\section*{Reading a Zeeman vector from two Majorana stars}

The ground triplet of a nitrogen-vacancy centre is modelled as a spin 1 with the defect axis along $z$ and the Hamiltonian
\begin{equation}
\frac{H}{D}=J_z^2+w_zJ_z+w_x\left(J_x\cos\varphi+J_y\sin\varphi\right),\qquad D>0,\quad w_x>0 .
\end{equation}
Spin operators are in units of $\hbar$. The numbers $w_z$ and $w_x$ are the Zeeman energies along and across the axis, divided by $D$. They are the unknowns.

The transverse field direction $\varphi$ is turned slowly from $0$ to $2\pi$, and the spin follows its ground state adiabatically. Two readings are given. They are made up for this exercise and rounded as data are, with independent standard uncertainties that include the rounding:

\begin{itemize}
\item Berry phase, dynamical and reference phases removed, known modulo $2\pi$: $\gamma=-1.02\pm0.02$ rad.
\item Population of the $m=0$ state along $z$: $p_0=0.756\pm0.005$.
\end{itemize}

The convention is $\gamma=i\oint\langle\Psi|d\Psi\rangle$ for a normalised, single-valued $|\Psi\rangle$.

\subsection*{Step 1. Two stars make one spin 1}

Let $|u\rangle=\cos\frac{\theta}{2}|\!\uparrow\rangle+e^{i\phi}\sin\frac{\theta}{2}|\!\downarrow\rangle$ be the spin-$\frac12$ state pointing along the unit vector $\mathbf u$. Up to normalisation, a spin-1 state is the symmetric product
\begin{equation}
|\psi\rangle=|u_1u_2\rangle+|u_2u_1\rangle,\qquad
N=\langle\psi|\psi\rangle=2+2|\langle u_1|u_2\rangle|^2=3+\mathbf u_1\cdot\mathbf u_2 .
\end{equation}
The points $\mathbf u_1,\mathbf u_2$ are its Majorana stars.

\textbf{Predict:} what is $\langle\mathbf J\rangle$ when the stars coincide, and when they are antipodal?

With $\mathbf J=(\boldsymbol\sigma_1+\boldsymbol\sigma_2)/2$, the direct terms of $\langle\psi|\mathbf J|\psi\rangle$ give $\mathbf u_1+\mathbf u_2$. The exchange terms, evaluated with the projectors $P_i=(1+\mathbf u_i\cdot\boldsymbol\sigma)/2$, give the same again. Hence
\begin{equation}
\langle\mathbf J\rangle=\frac{2(\mathbf u_1+\mathbf u_2)}{3+\mathbf u_1\cdot\mathbf u_2},
\end{equation}
which is $\mathbf u$ for coincident stars and zero for antipodal ones.

\subsection*{Step 2. The phase of a moving pair}

The real part of $\langle\psi|d\psi\rangle/N$ is $\frac12 d\ln N$ and integrates to zero over a loop, so $\gamma=-\oint\mathrm{Im}\langle\psi|d\psi\rangle/N$.

\textbf{Predict:} will the answer be the sum of two spin-$\frac12$ phases?

Split each change as $|du_i\rangle=a_i|u_i\rangle+|D_i\rangle$ with $a_i=\langle u_i|du_i\rangle$ and $\langle u_i|D_i\rangle=0$. Then
\begin{equation}
\langle\psi|d\psi\rangle=N(a_1+a_2)+2\left[\langle u_2|u_1\rangle\langle u_1|D_2\rangle+\langle u_1|u_2\rangle\langle u_2|D_1\rangle\right].
\end{equation}
The first part does give two spin-$\frac12$ phases, because $i\oint a_i=-\frac12\oint(1-\cos\theta_i)\,d\phi_i=-\Omega_i/2$, where $\Omega_i$ is the solid angle enclosed by star $i$. For the rest, $|D_2\rangle\langle u_2|=dP_2\,P_2$, so
\begin{equation}
\langle u_2|u_1\rangle\langle u_1|D_2\rangle=\mathrm{tr}(P_1\,dP_2\,P_2)
=\tfrac14\left[\mathbf u_1\cdot d\mathbf u_2-i(\mathbf u_1\times\mathbf u_2)\cdot d\mathbf u_2\right].
\end{equation}
Exchanging the labels gives the other term, whose imaginary part is $+\frac14(\mathbf u_1\times\mathbf u_2)\cdot d\mathbf u_1$. When each star returns to its own starting point,
\begin{equation}
\gamma=-\frac{\Omega_1+\Omega_2}{2}+\frac12\oint\frac{(\mathbf u_1\times\mathbf u_2)\cdot d(\mathbf u_2-\mathbf u_1)}{3+\mathbf u_1\cdot\mathbf u_2}\pmod{2\pi}.
\end{equation}
So there is a pair term besides the two solid angles.

Two limits follow. Coincident stars have no pair term and give $\gamma=-\Omega$. A pair that stays antipodal, $\pm\mathbf n$, is the state with zero spin projection on $\mathbf n$. In the Cartesian basis this state is the real unit vector $\mathbf n$. Since $\mathbf n\cdot d\mathbf n=0$, it is parallel transported, and it returns as $+\mathbf n$ or, if the stars swap, as $-\mathbf n$. The phase is then $0$ or $\pi$.

\subsection*{Step 3. Apply it to the field cycle}

Turning $\varphi$ rotates $H$ about $z$, so both stars turn rigidly: $d\mathbf u_i=\hat{\mathbf z}\times\mathbf u_i\,d\varphi$. Write $z_i=\cos\theta_i$ and $C=\mathbf u_1\cdot\mathbf u_2$.

\textbf{Predict:} which single expectation value will survive?

Here $\Omega_i=2\pi(1-z_i)$, and the numerator of the pair term is $(1-C)(z_1+z_2)\,d\varphi$. Therefore
\begin{equation}
\gamma=-\pi(2-z_1-z_2)+\pi\frac{(1-C)(z_1+z_2)}{3+C}
=-2\pi+\frac{4\pi(z_1+z_2)}{3+C}=-2\pi+2\pi\langle J_z\rangle .
\end{equation}
Modulo $2\pi$, the phase reads $J\equiv\langle J_z\rangle=\gamma/2\pi+n$ with integer $n$.

\textbf{Predict:} how can the population fix $n$?

With $p_\pm$ the populations of $m=\pm1$, $J=p_+-p_-$ and $p_++p_-=1-p_0$, so $|J|\le1-p_0$. The choice $n=0$ gives $J=-0.162$, which satisfies this bound. It also satisfies $|J|<p_0$, so any other integer gives a magnitude of at least $1-|J|>1-p_0$ and is excluded. The populations are
\begin{equation}
p_\pm=\frac{1-p_0\pm J}{2},\qquad p_+=0.0408,\qquad p_-=0.203.
\end{equation}

\subsection*{Step 4. Fix the signs and find the stars}

At $\varphi=0$ the Hamiltonian is real, so the amplitudes $(a,b,c)$ for $m=(1,0,-1)$ can be chosen real with $b>0$.

\textbf{Predict:} which signs do $a$ and $c$ take in the ground state?

For given populations, the sign-dependent energy is $\sqrt2\,w_x b(a+c)$. It is lowest when $a$ and $c$ are both negative. Define
\begin{equation}
x=-\frac ab=\sqrt{\frac{p_+}{p_0}},\qquad y=-\frac cb=\sqrt{\frac{p_-}{p_0}} .
\end{equation}
Expanding the symmetric product with $t_i=e^{i\phi_i}\tan(\theta_i/2)$ gives $t_1+t_2=\sqrt2\,b/a$ and $t_1t_2=c/a$. The stars are thus the roots of
\begin{equation}
t^2+\frac{\sqrt2}{x}\,t+\frac yx=0,\qquad t=-\frac{1\mp\sqrt{1-2xy}}{\sqrt2\,x}.
\end{equation}
For these data $2xy<1$, and both roots are real and negative. Both stars therefore lie at azimuth $\pi$, opposite the transverse Zeeman vector, with polar angles $42.8^\circ$ and $160.1^\circ$.

The star formula can now be checked term by term. The solid angles contribute $-6.93$ rad and the pair term $-0.372$ rad. Adding $2\pi$ to their sum returns $-1.02$ rad, the given phase.

\subsection*{Step 5. Recover the Zeeman vector}

Put $k=w_x/\sqrt2$. The three rows of the eigenvalue equation, with energy $E$ in units of $D$, are
\begin{equation}
E=1+w_z-\frac kx,\qquad E=-k(x+y),\qquad E=1-w_z-\frac ky .
\end{equation}

\textbf{Predict:} which combination of rows isolates $w_z$?

The difference of the outer rows gives $w_z=k(y-x)/(2xy)$. Their sum, combined with the middle row, gives
\begin{equation}
k=\frac{2xy}{(x+y)(1-2xy)} .
\end{equation}
To return to the data, define
\begin{equation}
g=2\sqrt{p_+p_-}=\sqrt{(1-p_0)^2-J^2},\qquad G=1-p_0+g,\qquad Q=p_0-g .
\end{equation}
Then $2xy=g/p_0$ and $(x+y)^2=G/p_0$, so
\begin{equation}
w_z=-\frac{Jp_0}{GQ},\qquad w_x=\frac{g}{Q}\sqrt{\frac{2p_0}{G}} .
\end{equation}
The numbers are $w_z=0.502$ and $w_x=0.598$.

This solution is the ground state. Since $k>0$, the first component of an eigenvector fixes the other two through the rows, so no level is degenerate. The ground vector has the sign pattern $(-,+,-)$, as does the solution. Their overlap is positive, and eigenvectors of different energies would be orthogonal.

\subsection*{Step 6. Carry the errors through}

\textbf{Predict:} what happens to the inferred fields as the stars approach each other?

The stars meet when $2xy=1$, that is, when $Q=0$. Both formulas contain $1/Q$, so each relative error contains the term $-dQ/Q$: close stars amplify data errors.

The inferred $w_x$ climbs ever more steeply as $p_0$ falls towards 0.487, the value at which the stars meet. Both field components are plotted against $p_0$, with the phase held at $\gamma=-1.02$ rad and a vertical line at the given population $p_0=0.756$. At that line the two curves slope in opposite directions, so an error in $p_0$ shifts $w_z$ and $w_x$ oppositely.

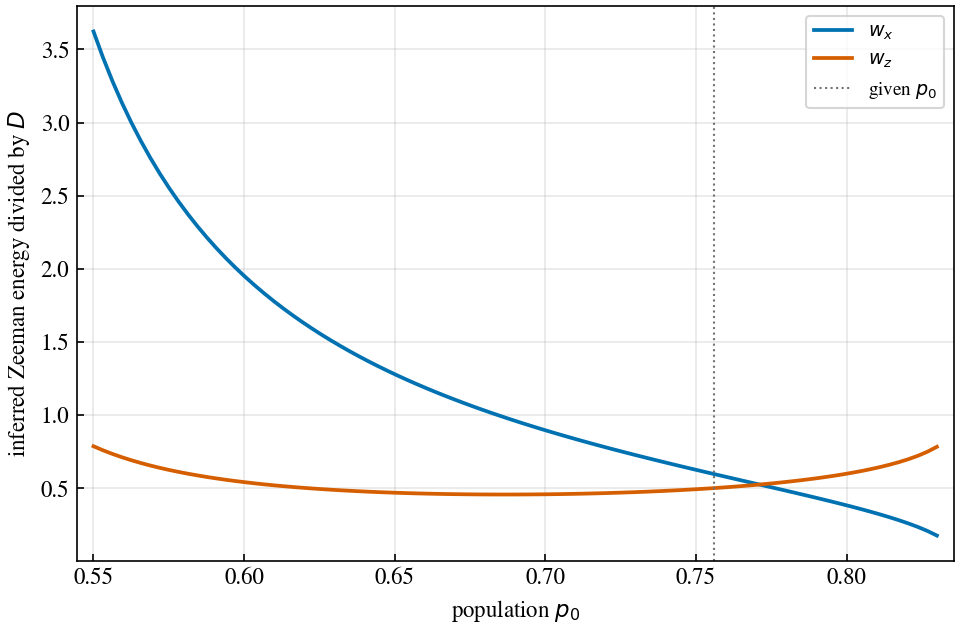

For the full first-order result, let subscripts $J$ and $p$ denote derivatives with respect to $J$ and $p_0$. From the definition of $g$,
\begin{equation}
g_J=-\frac Jg,\qquad g_p=-\frac{1-p_0}{g}.
\end{equation}
Logarithmic differentiation gives
\begin{align}
\frac{w_{z,J}}{w_z}&=\frac1J+g_J\left(\frac1Q-\frac1G\right), &
\frac{w_{z,p}}{w_z}&=\frac1{p_0}+(1-g_p)\left(\frac1G-\frac1Q\right),\\
\frac{w_{x,J}}{w_x}&=g_J\left(\frac1g-\frac1{2G}+\frac1Q\right), &
\frac{w_{x,p}}{w_x}&=\frac{g_p}{g}+\frac1{2p_0}+(1-g_p)\left(\frac1{2G}-\frac1Q\right).
\end{align}
The derivatives are $w_{z,J}=-3.36$, $w_{z,p}=1.37$, $w_{x,J}=3.23$ and $w_{x,p}=-4.80$.

Let $\delta$ denote a standard uncertainty, so $\delta J=\delta\gamma/2\pi$. Independent readings give, for $i=z,x$,
\begin{equation}
(\delta w_i)^2=(w_{i,J}\,\delta J)^2+(w_{i,p}\,\delta p_0)^2,
\end{equation}
\begin{equation}
\rho=\frac{w_{z,J}w_{x,J}(\delta J)^2+w_{z,p}w_{x,p}(\delta p_0)^2}{\delta w_z\,\delta w_x},
\end{equation}
where $\rho$ is the correlation coefficient of the two inferred values. The result is
\begin{equation}
w_z=0.502\pm0.013,\qquad w_x=0.598\pm0.026,\qquad \rho=-0.83.
\end{equation}

\textbf{Predict:} which reading should be improved first to sharpen $w_x$?

The population supplies the larger part of the variance of $w_x$, while the phase supplies the larger part of the variance of $w_z$. The negative correlation means that the two inferred components tend to err in opposite directions.